Phonon form factors in an InGaAs/InP well: the Mori–Ando sum rule

An electron in a polar quantum well couples to three families of optical phonons: modes confined to the well, half-space modes in the barriers, and interface modes. This guide shows that their form factors add up to the bulk form factor exp(−q|z−z'|), and then finds how the total scattering strength passes from the barrier value to the well value as qd grows. At each "Predict" line, stop and commit to an answer before reading on.

1. Premises and conventions

The well fills |z| < d/2 and the same barrier material fills both sides. Potentials are unretarded and vary in the plane as exp(iq·r), with q = |q| > 0. SI units are used, A is the in-plane area, and e is the elementary charge.

Each material i (1 = well, 2 = barrier) has a local, isotropic, undamped dielectric function

ε_i(ω) = κ_i (ω² − L_i²)/(ω² − T_i²), with 0 < T_i < L_i and κ_i > 0.

Here L_i and T_i are the longitudinal and transverse optical frequencies, and κ_i is the high-frequency dielectric constant. The frequencies are taken with T₁ ≠ T₂ and L₂ ≠ T₁. The potential is continuous at the interfaces and no further mechanical boundary condition is imposed. This is the dielectric continuum model.

Two abbreviations recur: u = qd and t = tanh(qd/2).

2. An inner product that knows about exp(−q|z−z'|)

For real, continuous functions with finite norm, define

⟨φ,χ⟩ = ∫ (φ'χ' + q²φχ) dz,

where a prime on a function is d/dz and the integral covers the whole axis. This is the field-energy integral of electrostatics without its constant prefactor.

Predict: which function g satisfies ⟨g,χ⟩ = χ(z') for every χ?

Try g(z) = exp(−q|z−z'|)/(2q). Away from z' it obeys g'' = q²g, so integrating g'χ' by parts on each side of z' cancels the term q²gχ and leaves boundary terms. The slope of g is +1/2 just below z' and −1/2 just above it. Hence

⟨g,χ⟩ = (1/2)χ(z') − (−1/2)χ(z') = χ(z').

Now take any complete set of functions φ_ν, orthogonal in this inner product, with norms N_ν = ⟨φ_ν,φ_ν⟩. The expansion coefficient of g is ⟨g,φ_ν⟩/N_ν = φ_ν(z')/N_ν. Multiplying the expansion by 2q gives

exp(−q|z−z'|) = Σ_ν 2q φ_ν(z)φ_ν(z')/N_ν.  (1)

Each term on the right is the form factor of one potential pattern. What remains is to show that the phonon patterns are orthogonal and complete.

3. Splitting every potential into phonon patterns

Introduce two patterns that solve φ'' = q²φ inside each layer:

φ_S = cosh(qz)/cosh(qd/2) in the well, and exp(−q(|z|−d/2)) in the barriers;
φ_A = sinh(qz)/sinh(qd/2) in the well, and sign(z) exp(−q(|z|−d/2)) in the barriers.

At z = d/2 and z = −d/2 they take the values (1, 1) and (1, −1).

Predict: what is left of an arbitrary χ after the right mixture of φ_S and φ_A has been subtracted?

Subtract [χ(d/2)+χ(−d/2)]/2 times φ_S and [χ(d/2)−χ(−d/2)]/2 times φ_A. The remainder vanishes at both interfaces, so it can be cut there into a well part and a barrier part, each continuous.

The well part has a Fourier sine series in sin[mπ(z/d+1/2)], m = 1, 2, 3, …: these are the confined patterns. On each barrier, with ξ = |z| − d/2 ≥ 0, the remainder has a Fourier sine transform in sin(kξ), k > 0: these are the half-space patterns. Together with φ_S and φ_A they are complete.

Orthogonality follows in three steps.

(a) Well and barrier parts do not overlap.
(b) Let η vanish at both interfaces, and let φ be φ_S or φ_A. Integrating by parts layer by layer turns ∫(φ'η' + q²φη)dz into boundary terms proportional to η, which are zero. This holds in each layer separately.
(c) φ_S is even and φ_A is odd.

Within a family, the sine functions are orthogonal because both they and their derivatives are.

4. The sum rule

The norms of the interface patterns come from the same integration by parts, since φ'² + q²φ² = (φφ')' within a layer:

φ_S: 2qt from the well and 2q from the barriers;
φ_A: 2q/t from the well and 2q from the barriers.  (2)

Inserting these in (1) gives

F_S = φ_S(z)φ_S(z')/(1+t),  F_A = t φ_A(z)φ_A(z')/(1+t).

A confined pattern has norm (d/2)(q² + m²π²/d²), so with s = z/d + 1/2 and s' = z'/d + 1/2

F_C = Σ_m 4u sin(mπs) sin(mπs')/(u² + m²π²)

when both points are in the well, and zero otherwise. For two points in the same barrier,

F_H = (4q/π) ∫₀^∞ sin(kξ) sin(kξ')/(k²+q²) dk,

and F_H is zero otherwise. Equation (1) is now the Mori–Ando sum rule:

F_C + F_H + F_S + F_A = exp(−q|z−z'|).  (3)

A closed form lets you check it. F_C/(2q) is the Green's function of −d²/dz² + q² that vanishes at both interfaces. With z_> and z_< the larger and smaller of z and z',

F_C = 2 sinh[q(d/2−z_>)] sinh[q(d/2+z_<)]/sinh(qd).

This vanishes at z = ±d/2, solves the homogeneous equation elsewhere, and its slope jumps by −2q at z = z', as required. At the centre of the well, z = z' = 0, it gives F_C = t. There F_A = 0 and F_S = 1/[cosh²(qd/2)(1+t)] = (1−t²)/(1+t) = 1−t. The sum is 1, as (3) demands.

5. Where the phonon frequencies enter

So far the patterns are pure geometry. Let W(z,z';ω) be the in-plane Fourier coefficient of the interaction energy between two electrons, for a source oscillating at frequency ω. Gauss's law, multiplied by a test function χ and integrated, reads

∫ ε(z,ω)(W'χ' + q²Wχ) dz = [e²/(ε₀A)] χ(z').

Predict: does the factor ε(z,ω) spoil the orthogonality of the four families?

It does not. Steps (a) and (b) hold within each layer, where ε is a constant, and step (c) survives because ε(z,ω) is even in z. Each family therefore responds by itself. Confined patterns see ε₁ and half-space patterns see ε₂. The interface patterns see averages weighted by the norms in (2):

ε_S = (tε₁ + ε₂)/(1+t),  ε_A = (ε₁ + tε₂)/(1+t).

The result is

W = [e²/(2ε₀qA)] [F_C/ε₁ + F_H/ε₂ + F_S/ε_S + F_A/ε_A].  (4)

Phonons are the poles of W: L₁ for confined modes, L₂ for half-space modes, and the zeros of ε_S and ε_A for interface modes.

How many zeros does ε_S have? As a function of y = ω², each ε_i has slope κ_i(L_i²−T_i²)/(y−T_i²)² > 0. So ε_S rises from −∞ to +∞ between its two poles T₁² and T₂², which gives one zero. Above the higher pole it rises from −∞ to a positive constant, which gives another. Below the lower pole it starts positive at y = 0 and rises, so there is none. Two symmetric interface modes thus share the single pattern φ_S, and F_S enters (3) once, not twice. The same argument applies to ε_A.

6. From poles to coupling strengths

Near its poles, write

1/ε_S = constant + Σ_j a_j/(ω² − ω_j²).

Let a phonon ν couple to an electron through M_ν(z)(b + b†), where b† belongs to the mode of opposite in-plane wavevector. For a source of unit amplitude at z', the Heisenberg equations give for X = b + b†

d²X/dt_c² = −ω_ν²X − 2ω_νM_ν(z')/ħ × (source),

where t_c is time. For a source at frequency ω this yields X = 2ω_νM_ν(z')/[ħ(ω²−ω_ν²)]. A second electron at z feels M_ν(z)X, so the mode contributes

2ω_ν M_ν(z)M_ν(z')/[ħ(ω²−ω_ν²)]

to W. Comparing with (4), the modes of one family at frequency ω_j satisfy

Σ_ν M_ν(z)M_ν(z') = [ħe²/(4ε₀qA)] F (a_j/ω_j),  (5)

with F the form factor of that family. The form factor is geometry; the ratio a_j/ω_j is the material weight.

For a single material, 1/ε_i = 1/κ_i + (L_i²−T_i²)/[κ_i(ω²−L_i²)], so its weight is

σ_i = (L_i²−T_i²)/(κ_iL_i).

For the symmetric interface modes,

1/ε_S = (1+t)(y−T₁²)(y−T₂²)/Q(y),
Q(y) = tκ₁(y−L₁²)(y−T₂²) + κ₂(y−L₂²)(y−T₁²).

Call the roots of Q y₊ and y₋. The leading coefficient of Q is tκ₁+κ₂, so the residues are

a_± = (1+t)(y_±−T₁²)(y_±−T₂²)/[(tκ₁+κ₂)(y_±−y_∓)].

The total weight of this family is σ_S = a₊/√y₊ + a₋/√y₋.

7. An electron in the lowest subband

Let the electron density be ρ(z) = (2/d)cos²(πz/d) inside the well and zero outside, the ground state for impenetrable walls. In terms of s, ρd = 1 − cos(2πs). For scattering within this subband, each form factor is averaged over ρ(z)ρ(z'); denote the averages by f.

Predict: which two families drop out?

Half-space modes vanish in the well, and antisymmetric interface modes average to zero against an even density. Two averages remain.

Interface part. In the well, h(s) = φ_S obeys h'' = u²h, where primes on functions of s mean d/ds. Its end values are 1 and its end slopes are −ut at s = 0 and +ut at s = 1. Integrating h''/u² gives ∫h ds = 2t/u. Set J = ∫cos(2πs) h ds. Two integrations by parts give u²J = 2ut − 4π²J, so J = 2ut/(u²+4π²). The overlap is therefore tC, with

C = 2/u − 2u/(u²+4π²) = 8π²/[u(u²+4π²)],

and f_S = t²C²/(1+t).

Confined part. The average Φ(s) of F_C over z' solves −Φ'' + u²Φ = 2u[1 − cos(2πs)] with Φ = 0 at s = 0 and s = 1. The solution is

Φ = 2/u − 2u cos(2πs)/(u²+4π²) − C h(s),

since the first two terms equal C at both ends. Averaging once more over the density gives

f_C = 2/u + u/(u²+4π²) − tC².

By the sum rule, f_C + f_S must equal the bulk average f of exp(−q|z−z'|). Adding, and using t/(1+t) = (1−exp(−u))/2,

f = 2/u + u/(u²+4π²) − (C²/2)(1−exp(−u)).

8. The two limits

By (5), the sum of squared matrix elements at fixed q is

P = [ħe²/(4ε₀qA)] (f_Cσ₁ + f_Sσ_S).  (6)

In an unbounded material i, with the same density, it would be P_i = [ħe²/(4ε₀qA)] f σ_i. So P corresponds to an effective weight

σ_eff = (f_Cσ₁ + f_Sσ_S)/f.

Predict: what does the electron sense when qd is very small, even though it sits entirely in the well?

Small qd. On the well, exp(−q|z−z'|) lies between exp(−u) and 1, so f → 1. Since t ≈ u/2 and C ≈ 2/u, f_S → 1, and therefore f_C → 0. At the same time Q(y) → κ₂(y−L₂²)(y−T₁²). The root that tends to T₁² loses its residue, because the numerator of 1/ε_S vanishes there. The root that tends to L₂² acquires the residue (L₂²−T₂²)/κ₂. Hence σ_S → σ₂ and P/P₂ → 1: the bulk-barrier value.

Large qd. Here u f_C → 3, while f_S < C² < (8π²/u³)², so f_S/f_C → 0. The weight σ_S stays finite, because the roots of Q remain distinct and positive as t → 1. Hence P/P₁ → 1: the bulk-well value.

In each limit the surviving strength sits at one frequency, L₂ or L₁. Golden-rule factors that depend continuously on the phonon frequency therefore take their bulk values as well, and the scattering rate at fixed q has the same two limits.

9. Numerical illustration: an InGaAs/InP well

Take d = 10 nm and q = 0.2 nm⁻¹, so qd = 2.0, between the two limits.

For the InP barrier, the compiled values are κ₂ = 9.6 (300 K; Rakita 2019), and L₂ = 343.6 cm⁻¹ and T₂ = 307 cm⁻¹ (temperature not stated; Ioffe Institute). The InGaAs layer is modelled as a single oscillator with assumed parameters κ₁ = 11.6, L₁ = 270 cm⁻¹ and T₁ = 254 cm⁻¹. The results below belong to this model. Frequencies are given as wavenumbers, so the weights σ also come out in cm⁻¹.

Geometry first:
f_C = 0.418, f_S = 0.271, and their sum is f = 0.690.

Next the symmetric interface modes, from the roots of Q:
√y₋ = 259.4 cm⁻¹ and √y₊ = 328.5 cm⁻¹.

Then the weights:
well, σ₁ = 2.68 cm⁻¹;
barrier, σ₂ = 7.22 cm⁻¹;
symmetric interface modes, σ_S = 4.92 cm⁻¹.

Predict: will σ_eff lie closer to σ₁ or to σ₂?

The confined modes carry the larger part of f, and the combination is

σ_eff = 3.56 cm⁻¹.

This lies closer to the well value. The total squared coupling is 1.33 times that of the bulk well material and 0.493 times that of bulk InP, for the same density and the same q. The form factors add up to the bulk one, while the material weights place the total strength between its two bulk values.

The two limits of section 8, P/P₂ → 1 at small qd and P/P₁ → 1 at large qd, are joined here by the curve of σ_eff against q, with d = 10 nm and the material parameters above held fixed. The curve leaves the barrier value σ₂ at small q and settles on the well value σ₁ at large q. The vertical line marks the example, q = 0.2 nm⁻¹, which falls between the two limits.

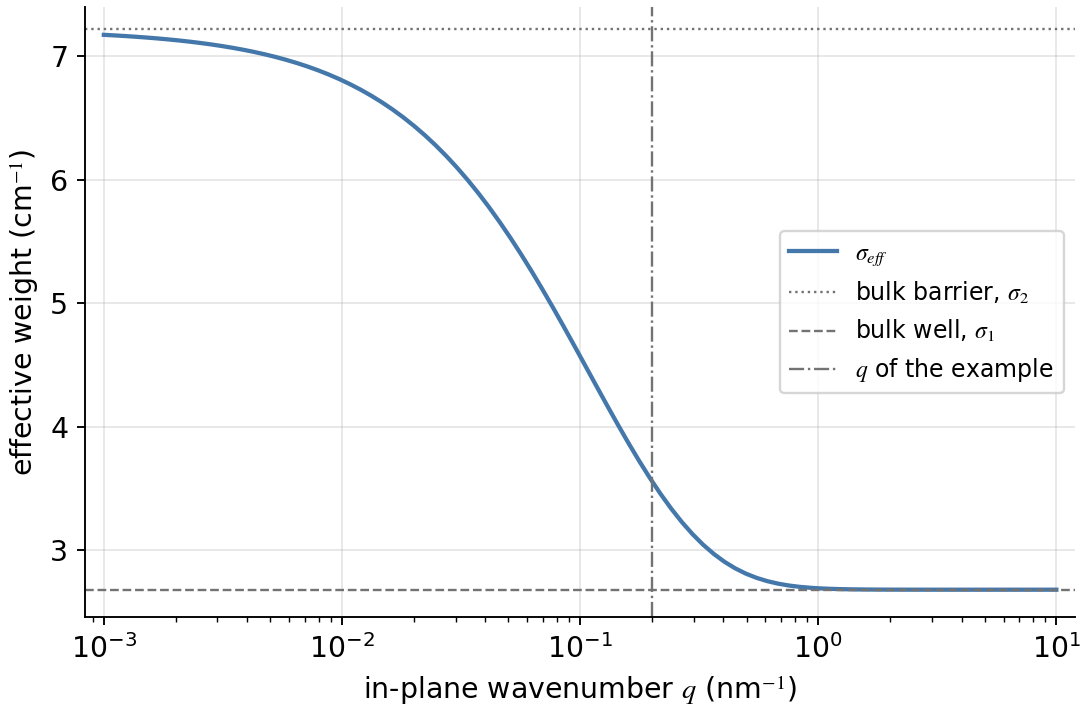

